# How do the electrons of a uniformly heated metal film cool in the two-temperature model?

I am modelling a gold film of thickness 20 nm that absorbs a short laser pulse uniformly through its depth. The electrons have temperature $T_e$ and the lattice has temperature $T_l$. They exchange heat through a coupling constant $G$, which I set to 2.5 × 10¹⁶ W m⁻³ K⁻¹.

The electronic heat capacity is proportional to temperature, $C_e=\gamma T_e$, so the rate equation is nonlinear. My questions are:

1. How hot are the electrons just after the pulse?
2. Is there a closed solution for the cooling that follows?
3. Under which conditions is the decay linear in time, and under which is it exponential?
4. What changes when the lattice is allowed to warm up?

---

## Answer

There is a closed solution, both for a lattice held at a fixed temperature and for a lattice that warms with constant heat capacity. In both cases the rate equation separates, and the result gives the time as an elementary function of the electron temperature. The linear and exponential decays are two limits of that function.

### Premises and notation

All heat capacities and energies are taken per unit volume, and all temperatures are absolute. The premises are these.

- **Uniformity.** $T_e$ and $T_l$ depend on time but not on position in the film. No heat leaves the film during the time considered.
- **Two reservoirs.** The electrons and the lattice each have a well-defined temperature from the end of the pulse onward.
- **Heat capacities.** $C_e=\gamma T_e$ with constant $\gamma>0$, and $C_l$ is a positive constant. All absorbed energy is stored as heat in these two reservoirs, and no work is done.
- **Coupling.** The power per volume passing from electrons to lattice is $G(T_e-T_l)$, with constant $G>0$.
- **Short pulse.** Before the pulse both temperatures equal $T_0>0$. The pulse ends at $t=0$ and puts an energy $u>0$ per volume into the electrons, before any heat has passed to the lattice.

If the film absorbs an energy $\Phi$ per unit area and has thickness $d$, uniform absorption gives $u=\Phi/d$.

### 1. The temperature just after the pulse

During the pulse the electrons keep everything they absorb. Raising their temperature by $dT$ takes the energy $\gamma T\,dT$. The peak temperature $T_m$ therefore satisfies

$$
u=\int_{T_0}^{T_m}\gamma T\,dT=\frac{\gamma}{2}\left(T_m^2-T_0^2\right).
$$

Solving for the positive root gives

$$
\boxed{T_m=\sqrt{T_0^2+\frac{2u}{\gamma}}}
$$

The square root comes from the growth of the heat capacity: the hotter the electrons already are, the more energy the next kelvin costs.

### 2. The equations after the pulse

For $t>0$ the electrons lose the power that the lattice gains:

$$
\gamma T_e\frac{dT_e}{dt}=-G(T_e-T_l),\qquad
C_l\frac{dT_l}{dt}=G(T_e-T_l).
$$

Let $\theta=T_e-T_l$. Dividing each equation by its heat capacity and subtracting the second from the first gives

$$
\frac{d\theta}{dt}=-G\left(\frac{1}{\gamma T_e}+\frac{1}{C_l}\right)\theta .
$$

This equation fixes the signs needed later. Its solution is the initial value $\theta(0)=T_m-T_0>0$ times an exponential of a time integral, so $\theta$ stays positive as long as $T_e$ does. While $\theta>0$, the lattice warms, so $T_l\ge T_0$, and hence $T_e>T_l\ge T_0>0$. The electron temperature thus cannot reach zero, and $\theta$ remains positive at every finite time.

Since $\theta>0$, $T_e$ falls steadily from $T_m$. The bracket is then at least $1/(\gamma T_m)+1/C_l$, so $\theta$ tends to zero at long times. The same argument holds for a fixed lattice, for which the term $1/C_l$ is absent.

### 3. Closed solution with the lattice held fixed

First let the lattice stay at $T_l=T_0$. The electron equation becomes

$$
\gamma T_e\frac{dT_e}{dt}=-G(T_e-T_0).
$$

Because $T_e>T_0$, dividing by $T_e-T_0$ is allowed, and the variables separate:

$$
\frac{T_e}{T_e-T_0}\,dT_e=-\frac{G}{\gamma}\,dt .
$$

The fraction splits into a constant and a simple pole,

$$
\frac{T}{T-T_0}=1+\frac{T_0}{T-T_0},
$$

so an antiderivative is $T+T_0\ln(T-T_0)$. Integrating from $T_m$ at time zero to $T_e$ at time $t$, and reversing the sign on both sides, gives

$$
\boxed{(T_m-T_e)+T_0\ln\frac{T_m-T_0}{T_e-T_0}=\frac{G\,t}{\gamma}}
$$

The left side is zero at $T_e=T_m$. It rises steadily as $T_e$ falls and grows without bound as $T_e\to T_0$. Each time $t\ge0$ therefore belongs to one temperature between $T_0$ and $T_m$.

### 4. The temperature as a function of time

The relation can be inverted with the Lambert function $W$, defined for positive argument $z$ as the positive solution of $We^W=z$. Introduce the scaled excess temperature, its initial value and a time constant:

$$
x=\frac{T_e-T_0}{T_0},\qquad
x_0=\frac{T_m-T_0}{T_0},\qquad
\tau_0=\frac{\gamma T_0}{G}.
$$

Dividing the boxed relation by $T_0$ gives $x_0-x+\ln(x_0/x)=t/\tau_0$, or

$$
x+\ln x=x_0+\ln x_0-\frac{t}{\tau_0}.
$$

Exponentiating both sides turns this into $xe^x=x_0e^{x_0-t/\tau_0}$. The right side is positive, so

$$
T_e(t)=T_0\left[1+W\!\left(x_0\,e^{x_0-t/\tau_0}\right)\right].
$$

At $t=0$ the argument is $x_0e^{x_0}$, whose Lambert function is $x_0$, and the formula returns $T_e=T_m$ as it must.

### 5. Hot electrons: a straight line

The rate equation can be written as

$$
\frac{dT_e}{dt}=-\frac{G}{\gamma}\left(1-\frac{T_0}{T_e}\right).
$$

When $T_e\gg T_0$ the bracket approaches 1, and the slope approaches $-G/\gamma$. The reason is a cancellation: the power lost is then nearly $GT_e$, the heat capacity is $\gamma T_e$, and their ratio no longer contains the temperature.

The integrated solution puts bounds on this limit. Let $t_1$ be the time at which the electrons have cooled to some $T_1$ between $T_0$ and $T_m$. From the separated equation,

$$
t_1=\frac{\gamma}{G}\int_{T_1}^{T_m}\frac{T}{T-T_0}\,dT .
$$

The integrand decreases with $T$, so it lies between its values at the two ends. Hence

$$
\frac{T_m}{T_m-T_0}\;<\;\frac{G\,t_1}{\gamma\,(T_m-T_1)}\;<\;\frac{T_1}{T_1-T_0}.
$$

Both outer fractions tend to 1 when $T_0/T_1\to0$. As long as the electrons remain much hotter than the lattice,

$$
T_e(t)\simeq T_m-\frac{G}{\gamma}\,t .
$$

A stronger pulse raises the starting point of this line but leaves its limiting slope unchanged.

### 6. Near the lattice temperature: an exponential

Solving the scaled relation for the $x$ inside the logarithm gives

$$
x=x_0\,e^{-t/\tau_0}\,e^{\,x_0-x}.
$$

Since $0<x\le x_0$, the last factor lies between 1 and $e^{x_0}$. Two conclusions follow.

**Weak excitation.** If $x_0\ll1$, the last factor stays close to 1 throughout, and the whole decay is exponential with the rate $1/\tau_0=G/(\gamma T_0)$. This is $G/C_e$ with the heat capacity taken at $T_0$.

**Late times after any pulse.** As $t\to\infty$, $x\to0$ and the last factor tends to $e^{x_0}$. The tail is

$$
T_e-T_0\simeq(T_m-T_0)\,e^{-(t-t_d)/\tau_0},\qquad
t_d=x_0\tau_0=\frac{\gamma(T_m-T_0)}{G}.
$$

The tail has the same time constant as a weak excitation but is delayed by $t_d$. This delay is the time that a straight line of slope $-G/\gamma$ would take to fall from $T_m$ to $T_0$.

### 7. Closed solution with a warming lattice

Now let $T_l$ change. Adding the two rate equations cancels the exchange terms, so the stored energy is conserved:

$$
\frac{\gamma}{2}T_e^2+C_lT_l=\frac{\gamma}{2}T_m^2+C_lT_0 .
$$

It is convenient to define $a=C_l/\gamma$, which has the dimension of a temperature. Solving for the lattice temperature gives

$$
T_l=T_0+\frac{T_m^2-T_e^2}{2a}.
$$

The temperature difference is then a quadratic function of $T_e$ alone:

$$
T_e-T_l=\frac{T_e^2+2aT_e-\left(T_m^2+2aT_0\right)}{2a}.
$$

The quadratic has one positive root $T_f$ and one negative root $-T_b$:

$$
T_f=-a+\sqrt{a^2+2aT_0+T_m^2},\qquad T_b=T_f+2a .
$$

At $T_e=T_f$ the two temperatures agree, so $T_f$ is the common final temperature. It lies between $T_0$ and $T_m$, because the numerator equals $T_0^2-T_m^2<0$ at $T_e=T_0$ and $2a(T_m-T_0)>0$ at $T_e=T_m$.

With the factored form, and with $\gamma a=C_l$, the electron equation separates again:

$$
\frac{T_e\,dT_e}{(T_e-T_f)(T_e+T_b)}=-\frac{G}{2C_l}\,dt .
$$

The left side has the partial fractions

$$
\frac{T}{(T-T_f)(T+T_b)}=\frac{1}{T_f+T_b}\left[\frac{T_f}{T-T_f}+\frac{T_b}{T+T_b}\right].
$$

To check them, bring the bracket to a common denominator: its numerator is $T_f(T+T_b)+T_b(T-T_f)=(T_f+T_b)T$. Integrating from $T_m$ to $T_e$ and multiplying by $-(T_f+T_b)$ gives

$$
T_f\ln\frac{T_m-T_f}{T_e-T_f}+T_b\ln\frac{T_m+T_b}{T_e+T_b}
=\frac{(T_f+T_b)\,G\,t}{2C_l}.
$$

Since $T_f+T_b=2(T_f+a)$ and $a/C_l=1/\gamma$, the factor multiplying $Gt$ on the right is $T_f/C_l+1/\gamma$. Division by $T_f$ then leaves

$$
\boxed{\ln\frac{T_m-T_f}{T_e-T_f}+\frac{T_b}{T_f}\ln\frac{T_m+T_b}{T_e+T_b}=\frac{t}{\tau},\qquad
\frac1\tau=G\left(\frac{1}{\gamma T_f}+\frac{1}{C_l}\right)}
$$

Once $T_e$ is known, the energy balance supplies $T_l$ at the same moment.

### 8. The exponential rate with a warming lattice

Call the second term on the left $R$. It is zero at the start and grows as $T_e$ falls. Using $\ln(1+s)\le s$ with $s=(T_m-T_e)/(T_e+T_b)$,

$$
0\le R\le\frac{T_b}{T_f}\,\frac{T_m-T_e}{T_e+T_b}<\frac{T_m-T_f}{T_f}\qquad(t>0).
$$

The last step uses $T_b<T_e+T_b$ and $T_e>T_f$. The solution can be written as

$$
T_e-T_f=(T_m-T_f)\,e^{-t/\tau}\,e^{R}.
$$

For weak excitation, $T_m\to T_0$. The final temperature lies between these two, so the bound on $R$ tends to zero. What remains is a single exponential with

$$
\frac1\tau=G\left(\frac1{C_e}+\frac1{C_l}\right),\qquad C_e=\gamma T_0 .
$$

The two reciprocal heat capacities add because the temperature difference closes from both sides: the electrons cool at the rate $G\theta/C_e$ while the lattice warms at the rate $G\theta/C_l$.

After a strong pulse the late decay is also exponential, since $R$ then tends to a constant. Its rate has the same form, with $C_e$ evaluated at $T_f$.

### 9. How the two solutions are connected

The fixed lattice is the limit $C_l\to\infty$, that is, $a\to\infty$. In this limit $T_f\to T_0$ and $T_b\to\infty$. The second logarithm, multiplied by $T_b$, becomes

$$
T_b\ln\left(1+\frac{T_m-T_e}{T_e+T_b}\right)\to T_m-T_e .
$$

Multiplying the second boxed solution by $T_f$ and taking the limit therefore gives the solution of section 3. The rate loses its term $1/C_l$ and becomes $G/(\gamma T_0)$.

For finite $C_l$, the energy balance at the end of the relaxation bounds the lattice heating:

$$
T_f-T_0=\frac{\gamma(T_m^2-T_f^2)}{2C_l}<\frac{\gamma(T_m^2-T_0^2)}{2C_l}=\frac{u}{C_l}.
$$

Warming also delays the electrons on their way down to a given temperature $T_1>T_f$. The time is the integral of $(\gamma/G)\,T/(T-T_l)$ from $T_1$ to $T_m$, and $T_l>T_0$ after the start makes this integrand larger than the one for the fixed lattice. There is no conflict with the extra term $1/C_l$ in the rate: that rate describes the approach to $T_f$, which is higher than $T_0$.

### 10. Numbers for the film

Take your film with $d$ = 20 nm and $G$ = 2.5 × 10¹⁶ W m⁻³ K⁻¹, starting at $T_0$ = 300 K and absorbing $\Phi$ = 1 J/m². The heat capacities use two assumed parameters, $\gamma$ = 70 J m⁻³ K⁻² and $C_l$ = 2.5 × 10⁶ J m⁻³ K⁻¹, so the results below belong to this model film.

The absorbed energy density is $u=\Phi/d$ = 5.00 × 10⁷ J/m³, and the peak electron temperature is $T_m$ = 1230 K. The limiting slope for hot electrons has magnitude $G/\gamma$ = 357 K/ps. At the peak itself the factor $1-T_0/T_m$ reduces it to 270 K/ps.

With the lattice fixed, consider cooling to 400 K. The first term of the solution contributes $\gamma(T_m-T_e)/G$ = 2.33 ps, and the logarithmic term contributes 1.88 ps. Their sum is 4.21 ps.

The electron temperature $T_e$ is plotted against the time after the pulse for three absorbed energies $\Phi$, with the lattice fixed at $T_0$ = 300 K and with $d$ = 20 nm, $G$ = 2.5 × 10¹⁶ W m⁻³ K⁻¹ and $\gamma$ = 70 J m⁻³ K⁻². After the strongest pulse the curve falls almost as a straight line while the electrons are hot, then bends into the exponential approach to $T_0$. The weakest pulse leaves no such straight stretch, and its curve flattens from the start.

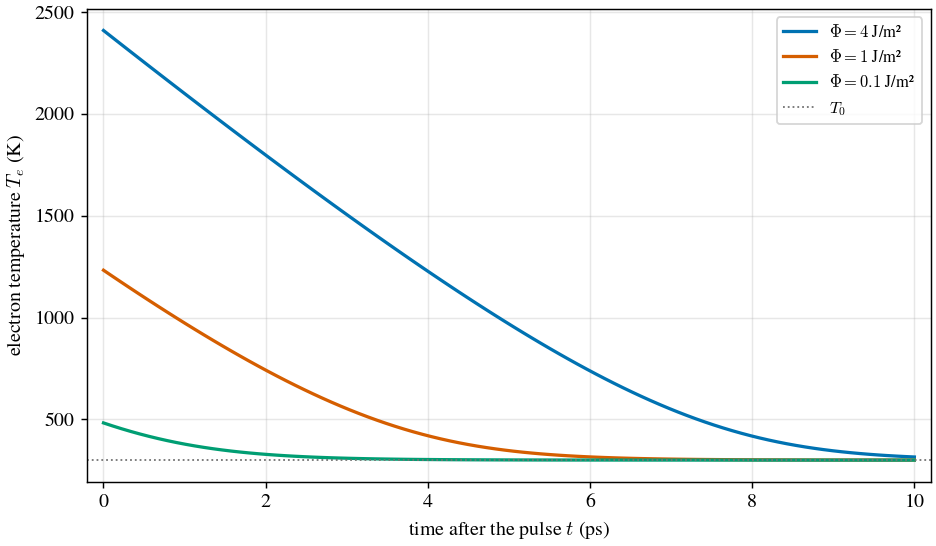

With the lattice free to warm, the common final temperature is $T_f$ = 320 K. The time constant of the late decay is $\tau$ = 0.888 ps, compared with $\tau_0$ = 0.840 ps for the fixed lattice. The two closed solutions give these times:

| $T_e$ (K) | $t$, fixed lattice (ps) | $t$, warming lattice (ps) | $T_l$, warming lattice (K) |
|---|---|---|---|
| 1000 | 0.891 | 0.896 | 307 |
| 600 | 2.72 | 2.78 | 316 |
| 400 | 4.21 | 4.44 | 319 |

In this model film, lattice warming delays the arrival at 400 K by 0.237 ps.